Is one coordinate enough? Hydrogen vibrating in a cubic cage

Applied to an interstitial atom, the hypervirial recursion assumes that motion along x separates from motion along y and z. We locate this assumption and then drop it. At each "Predict", answer before reading on.

1. The model

As a model of H in a palladium contact, place an atom of mass m on an octahedral site of an fcc lattice. The metal atoms are held fixed, and the potential has cubic symmetry and ends at fourth powers of the displacement. With ω the harmonic frequency, measure energies in ħω and lengths in ℓ = √(ħ/(mω)).

Predict: which quartic terms does the symmetry allow?

The potential must be even in each coordinate and unchanged by permuting them. That leaves two:

V = U(x) + U(y) + U(z) + μW,
U(x) = x²/2 + λx⁴,  W = x²y² + y²z² + z²x².

Take λ > 0 and λ + μ > 0, so that V confines the atom, and expand in small λ and μ. The assumption under study is μ = 0.

2. Where the assumption enters

Let ψ be a real, normalised bound eigenfunction of Ĥ = −∇²/2 + V. Write ∂ for ∂/∂x and T = −∂²/2. For G = xᴺ∂ + Nxᴺ⁻¹/2, with N a positive integer,

[Ĥ, G] = 2Nxᴺ⁻¹T − N(N−1)xᴺ⁻²∂ − N(N−1)(N−2)xᴺ⁻³/4 − xᴺ(∂V/∂x).

Terms with a zero prefactor are omitted. The mean of this commutator vanishes in an eigenstate. Integrating the second term by parts gives

2N⟨xᴺ⁻¹T⟩ = ⟨xᴺ ∂V/∂x⟩ − N(N−1)(N−2)⟨xᴺ⁻³⟩/4.  (1)

Predict: have we used μ = 0 yet?

No; it enters now. For μ = 0 we can choose ψ as a product of one-dimensional states. Then Tψ = (E − U)ψ, where E is the energy of the x motion alone, and ∂V/∂x = U′. Hence

2NE⟨xᴺ⁻¹⟩ = 2N⟨xᴺ⁻¹U⟩ + ⟨xᴺU′⟩ − N(N−1)(N−2)⟨xᴺ⁻³⟩/4.  (2)

For μ ≠ 0 the replacement of T fails, and the right side of (1) gains 2μ⟨xᴺ⁺¹(y² + z²)⟩. The equations no longer close on moments of x.

3. What the separated problem supplies

For N = 1, 3 and 5, equation (2) reads

E = ⟨x²⟩ + 3λ⟨x⁴⟩,
6E⟨x²⟩ = 4⟨x⁴⟩ + 10λ⟨x⁶⟩ − 3/2,
10E⟨x⁴⟩ = 6⟨x⁶⟩ + 14λ⟨x⁸⟩ − 15⟨x²⟩.

At λ = 0, level n has E = s = n + 1/2. The three lines give in turn ⟨x²⟩ = s, ⟨x⁴⟩ = a = (3/4)(2n² + 2n + 1) and ⟨x⁶⟩ = 5s³/2 + 25s/8.

The Hellmann–Feynman theorem, dE/dλ = ⟨x⁴⟩, makes E = s + aλ to first order. The first line then yields the mean square displacement

Xₙ = ⟨x²⟩ = s − 2aλ + O(λ²).  (3)

The second line gives −3as/2 − (5/2)(5s³/2 + 25s/8) as the coefficient of λ in ⟨x⁴⟩. Integrating over λ,

Eₙ = n + 1/2 + (3/4)(2n² + 2n + 1)λ − (34n³ + 51n² + 59n + 21)λ²/8 + …

The fundamental excitation energy is therefore E₁ − E₀ = 1 + 3λ − 18λ² + …

4. The first correction

Label the total energies ε(n₁n₂n₃) by the quantum numbers at μ = 0.

Predict: the states 100, 010 and 001 are degenerate. Does W mix them?

It does not, because W conserves the parity in each coordinate. Every state whose quantum numbers are 0 or 1 is the lowest of its parity class and is nondegenerate within it. For these states Hellmann–Feynman gives ∂ε/∂μ = ⟨W⟩, and at μ = 0 this mean factorises:

000: ⟨W⟩ = 3X₀²
100: ⟨W⟩ = 2X₀X₁ + X₀²
110: ⟨W⟩ = X₁² + 2X₀X₁

By (3), X₀ = 1/2 − 3λ/2 and X₁ = 3/2 − 15λ/2 to first order. The fundamental Δ = ε(100) − ε(000) thus shifts by 2μX₀(X₁ − X₀):

Δ = 1 + 3λ − 18λ² + μ(1 − 9λ) + O(λ³, λ²μ, μ²).  (4)

The correction needs no wavefunction. Its factor 2X₀ is ⟨y² + z²⟩: zero-point motion across the vibration changes the spring constant along it.

Predict: could a refitted U imitate the coupling?

Form D = ε(110) − 2ε(100) + ε(000). For μ = 0 it vanishes whatever U is, whereas the three means above give

D = μ(X₁ − X₀)² + O(μ²) = μ(1 − 12λ) + O(λ²μ, μ²).

No choice of U reproduces a nonzero D.

5. How large is it?

Take m = 1.008 amu and assume ħω = 60 meV. In laboratory units write the quartic terms as b(x⁴ + y⁴ + z⁴) + cW, with assumed values b = 0.2 eV/Å⁴ and c = −0.1 eV/Å⁴. The results belong to this model, not to real palladium.

Then ℓ = 0.263 Å, λ = bℓ⁴/(ħω) = 0.0159 and μ = cℓ⁴/(ħω) = −0.00796.

Predict: which matters more, the coupling or the λ² term?

At leading order the coupling wins when |μ| > 18λ², that is, when |c|/b exceeds 18λ = 0.29. Here |c|/b = 0.50. Multiplied by ħω, the terms of (4) are

3λ: 2.87 meV
−18λ²: −0.274 meV
μ(1 − 9λ): −0.409 meV

They give Δ = 62.2 meV. The formula for D gives −0.39 meV.

As a check, diagonalise Ĥ in each parity class, using products of the four lowest harmonic states of the required parity on each axis. Switching on μ then changes Δ by −0.428 meV and gives D = −0.42 meV.

The first correction lowers the model's fundamental by 0.66% and is 1.5 times the λ² term. Carrying the one-dimensional recursion to second order while setting μ = 0 therefore keeps a smaller term than the one it drops.

The plot below shows the shift of Δ caused by the coupling as c varies at fixed b = 0.2 eV/Å⁴ and ħω = 60 meV, with the first correction lying close to the result of diagonalisation. The first correction outweighs the λ² term once |c|/b exceeds 0.33; the factor 1 − 9λ raises this threshold from its leading-order value of 0.29.

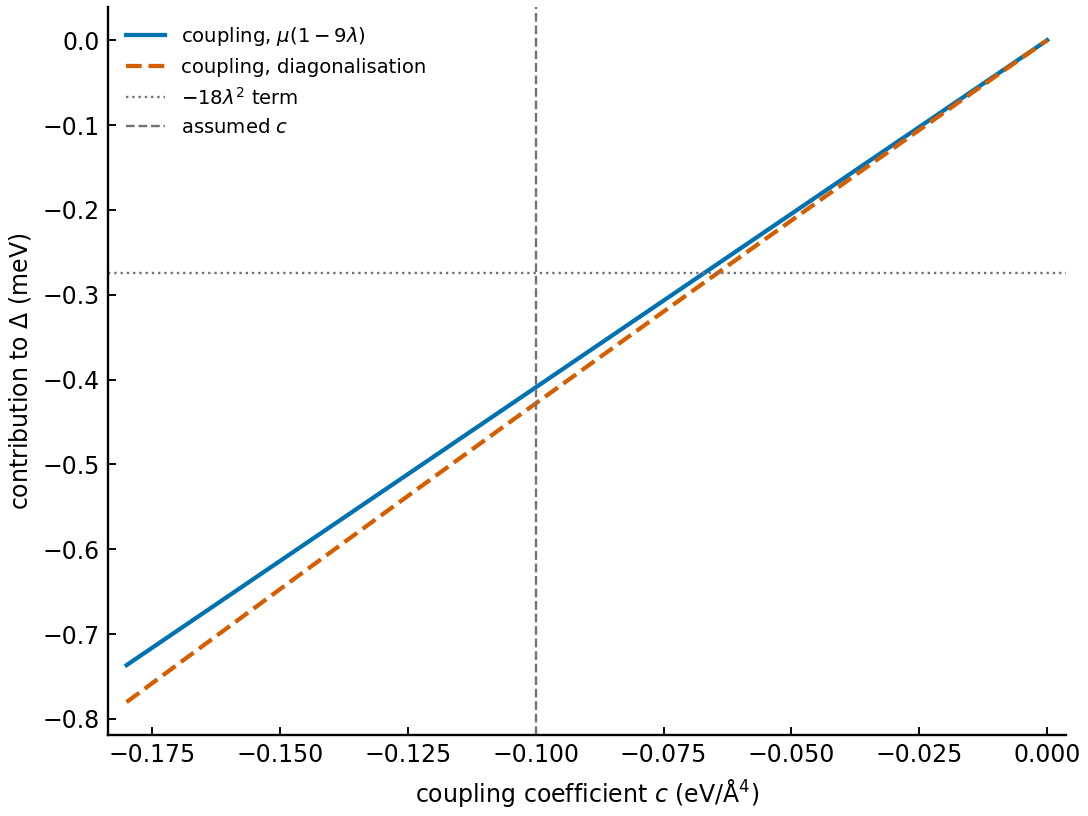

